\section{Excess base current from an irradiated emitter--base surface}

Consider a bipolar voltage reference at $T=250$~K in which ionising radiation has created recombination centres where each emitter--base junction meets its covering oxide. The centres draw an excess base current $\Delta I_B$, and the output shifts by $\delta V_{\rm ref}$. How do these quantities respond if, one change at a time, (a) the surface recombination velocity is doubled, (b) the square emitter is stretched at constant area to a side ratio of 4, (c) the bias current is quadrupled, (d) the base doping is quadrupled, or (e) the circuit is cooled to $200$~K?

\subsection{The surface current}

Take an npn transistor with emitter perimeter $P$, and write $V_T=k_BT/q$, with $q$ the elementary charge. The carriers obey Boltzmann statistics, with intrinsic density $n_i$. Their quasi-Fermi levels are flat across the depletion layer and separated by $qV$, where $V>0$ is the forward bias. The centres lie at the intrinsic level and give electrons and holes the same recombination velocity $s$, which is zero before irradiation. The Shockley--Read--Hall rate per unit area is
\begin{equation}
U=s\,\frac{np-n_i^2}{n+p+2n_i}.
\end{equation}
Let $x$ run along the surface towards the emitter, starting from the crossing line where $n=p$. Let $u$ be the potential relative to that line in units of $V_T$. Then
\begin{equation}
n=n_*e^{u},\qquad p=n_*e^{-u},\qquad n_*=n_ia,\qquad a=e^{V/2V_T}.
\end{equation}
We linearise the potential at the crossing, $u=x/\ell$ with $\ell=V_T/E$, where $E$ is the magnitude of the field component along the surface, and extend the integral over all $x$. Each recombination event takes one hole from the base, so
\begin{equation}
\Delta I_B=qPsn_i\ell\int_{-\infty}^{\infty}\frac{(a^2-1)\,du}{2(a\cosh u+1)}
=qPsn_i\ell\,\sqrt{a^2-1}\,\arccos\frac1a ,
\end{equation}
where the substitution $t=e^u$ makes the integrand rational. For $a\gg1$ this becomes
\begin{equation}
\Delta I_B=qP\,\frac{sn_*}{2}\,\pi\ell
=\frac{\pi k_BT\,Psn_i}{2E}\exp\!\left(\frac{qV}{2k_BT}\right).
\label{eq:surf}
\end{equation}
The current is the peak rate $sn_*/2$ acting on a strip of length $P$ and width $\pi\ell$. Define the ideality factor $m$ by $1/m=V_T\,d\ln\Delta I_B/dV$. At fixed $E$, Eq.~\eqref{eq:surf} gives $m=2$.

To find $E$, we treat the junction as abrupt and one-dimensional, with fully ionised dopants, permittivity $\varepsilon$ and no net charge in the oxide or at the interface. The emitter is doped much more heavily than the base, whose acceptor density is $N_B$, so the crossing lies on the base side. Between the neutral base and the crossing, $p$ falls from $N_B$ to $n_*$ and the potential rises by $bV_T$. Poisson's equation in the depletion approximation gives
\begin{equation}
E=\sqrt{\frac{2qN_BV_Tb}{\varepsilon}},\qquad b=\ln\frac{N_B}{n_*},
\label{eq:field}
\end{equation}
and we require $n_*\ll N_B$. Since $db/dV=-1/(2V_T)$, forward bias weakens the field and widens the strip. Hence $1/m=1/2+1/(4b)$, or
\begin{equation}
m=\frac{4b}{2b+1}<2.
\end{equation}

\subsection{The reference circuit}

Let the collector current follow the low-injection diffusion law
\begin{equation}
I_C=I_Se^{V/V_T}=\frac{qADn_*^2}{N_Bw},\qquad I_S=\frac{qADn_i^2}{N_Bw},
\label{eq:ic}
\end{equation}
with emitter area $A$, electron diffusivity $D$ and a fixed neutral base width $w$. The base current before irradiation is set to zero. Each transistor has its base tied to its collector and is fed with a fixed emitter current $I$. This current determines $n_*$ through Eq.~\eqref{eq:ic}. The relative excess current $r=\Delta I_B/I$, evaluated at the bias before irradiation, is therefore
\begin{equation}
r=\frac{\pi Ps}{2}\sqrt{\frac{\varepsilon wV_T}{2ADIb}},\qquad
b=\frac12\ln\frac{qADN_B}{Iw}.
\label{eq:r}
\end{equation}
After irradiation the bias changes by $yV_T$ so that $I_C+\Delta I_B=I$. Because $b$ then becomes $b-y/2$, the balance reads
\begin{equation}
e^{y}+r\,e^{y/2}\sqrt{\frac{b}{b-y/2}}=1,
\label{eq:balance}
\end{equation}
and $y=-r$ to first order in $r$.

The circuit forms $V_{\rm ref}=V_1+G(V_1-V_2)$ with a fixed gain $G$. Transistor 1 is a single cell, to which $r$ and $b$ refer from here on. Transistor 2 consists of $K$ such cells in parallel, each carrying $I/K$. By Eq.~\eqref{eq:r} its relative excess current is $\rho r$, and to first order
\begin{equation}
\delta V_{\rm ref}=V_Tr\,[G(\rho-1)-1],\qquad
\rho=\sqrt{\frac{Kb}{b+\tfrac12\ln K}}.
\label{eq:shift}
\end{equation}
Both junction voltages fall. For $G(\rho-1)>1$ the larger fall of $V_2$ prevails and the output rises.

For a model transistor we assume a square emitter of side $20\,\mu\mathrm{m}$, $w=250\,\mathrm{nm}$, $N_B=2 \times 10^{17}\,\mathrm{cm^{-3}}$, $D=10\,\mathrm{cm^2/s}$, $\varepsilon=12\,\varepsilon_0$ and $s=10000\,\mathrm{cm/s}$. We also assume
\begin{equation}
n_i=N_0\left(\frac{T}{T_0}\right)^{3/2}e^{-E_g/2k_BT},
\end{equation}
with $T_0=250$~K, $N_0=1.5 \times 10^{19}\,\mathrm{cm^{-3}}$ and $E_g=1.1\,\mathrm{eV}$. The parameters $s$, $D$, $\varepsilon$ and $E_g$ are taken to be independent of temperature and doping. The circuit has $I=1\,\mu\mathrm{A}$, $K=8$ and $G=10$.

At $T_0$ the model gives $V_1=0.680\,\mathrm{V}$, $n_*=8.83 \times 10^{14}\,\mathrm{cm^{-3}}$, $b=5.42$ and $E=8.39 \times 10^{4}\,\mathrm{V/cm}$. The strip is $8.06\,\mathrm{nm}$ wide and carries $\Delta I_B=4.56\,\mathrm{nA}$, with $m=1.83$. Thus $r=0.456\,\%$, $\rho=2.59$ and $\delta V_{\rm ref}=+1.47\,\mathrm{mV}$.

\subsection{Predictions by reasoning}

The parameters enter $b$ through a logarithm, so we first hold $b$ constant. Equations~\eqref{eq:r} and \eqref{eq:shift} then give
\begin{equation}
r\propto Ps\sqrt{\frac{T}{AI}},\qquad \delta V_{\rm ref}\propto Tr.
\label{eq:scale}
\end{equation}
The change in $b$ afterwards fixes the direction of the correction.

\paragraph{(a) Doubled recombination velocity.} The peak rate doubles, while the carrier densities and the strip width stay the same. Both $r$ and $\delta V_{\rm ref}$ double.

\paragraph{(b) Stretched emitter.} A square of side $L$ becomes a rectangle with sides $2L$ and $L/2$. The area, and with it $n_*$ and $b$, is unchanged, but the perimeter grows from $4L$ to $5L$. Both $r$ and $\delta V_{\rm ref}$ rise by the factor $5/4$.

\paragraph{(c) Quadrupled current.} The collector current goes as $n_*^2$ and the peak surface rate as $n_*$. Thus $\Delta I_B$ doubles while $r$ and $\delta V_{\rm ref}$ are halved. The higher bias lowers $b$ by $\ln2$ and widens the strip, so the factor on $r$ is $\tfrac12\sqrt{b/(b-\ln2)}$, which exceeds one half.

\paragraph{(d) Quadrupled base doping.} At fixed voltage, $n_*$ would stay the same and the doubled field would halve $\Delta I_B$. Including the rise of $b$ by $\ln4$, the factor would be $0.446$. At fixed current, however, the fourfold drop in $I_S$ raises the bias and doubles $n_*$. The doubled peak rate cancels the halved width, and Eq.~\eqref{eq:scale} predicts no change. What remains is the rise of $b$ by $\ln2$, which lowers $r$ by the factor $\sqrt{b/(b+\ln2)}$.

\paragraph{(e) Cooling.} At fixed voltage, $n_*\propto T^{3/2}\exp[-(E_g-qV)/2k_BT]$ falls on cooling because $qV<E_g$. Equations~\eqref{eq:surf} and \eqref{eq:field} would then multiply $\Delta I_B$ by $0.0456$ at $200$~K. At fixed current the bias rises so as to keep $n_*$ and $b$ constant, and the band gap drops out. The strip still narrows, as $\ell\propto\sqrt T$. Hence $r$ falls as $T^{1/2}$ and $\delta V_{\rm ref}$ as $T^{3/2}$.

\subsection{Calculation}

For each change we recompute the bias from Eq.~\eqref{eq:ic}, the field from Eq.~\eqref{eq:field} and the excess current from Eq.~\eqref{eq:surf}. We then solve Eq.~\eqref{eq:balance} numerically for each transistor, using its own $r$ and $b$. The table compares the results with the predictions of Eq.~\eqref{eq:scale}; $r_0$ is the value of $r$ before any change.

\begin{center}
\begin{tabular}{lcccc}
\hline
 & \multicolumn{2}{c}{$r/r_0$} & \multicolumn{2}{c}{$\delta V_{\rm ref}$ (mV)}\\
Change & predicted & calculated & predicted & calculated\\
\hline
none & $1$ & $1$ & $1.47$ & $1.47$\\
(a) $s\to2s$ & $2$ & $2$ & $2.93$ & $2.93$\\
(b) $P\to5P/4$ & $5/4$ & $1.25$ & $1.83$ & $1.83$\\
(c) $I\to4I$ & $1/2$ & $0.535$ & $0.733$ & $0.769$\\
(d) $N_B\to4N_B$ & $1$ & $0.942$ & $1.47$ & $1.40$\\
(e) $T\to200$~K & $0.894$ & $0.894$ & $1.05$ & $1.05$\\
\hline
\end{tabular}
\end{center}

In (a), (b) and (e), where $b$ is unchanged, the predicted and calculated output shifts agree within one per cent. In (c) the calculated shift lies above the prediction and in (d) below it, each by less than a tenth and in the direction given by the change in $b$. The shift is positive in every case. Of the five changes, quadrupling the current reduces it most, to $0.525$ of its original value, whereas quadrupling the base doping leaves $0.957$ of it.

The calculated shift is compared in the figure with the $I^{-1/2}$ law of Eq.~\eqref{eq:scale}, for which $b$ is held at its value for $I=1\,\mu\mathrm{A}$; the temperature is $250$~K and the other parameters are those of the model circuit. Over two decades of current the two stay within a tenth of each other, the calculated curve being slightly flatter because $b$ falls as $I$ rises. Quadrupling the base doping lowers the curve only slightly, whereas cooling to $200$~K multiplies it by $0.716$ throughout.

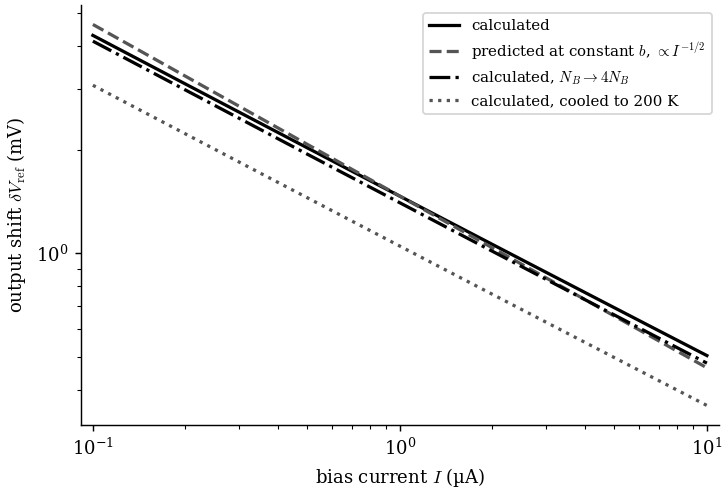

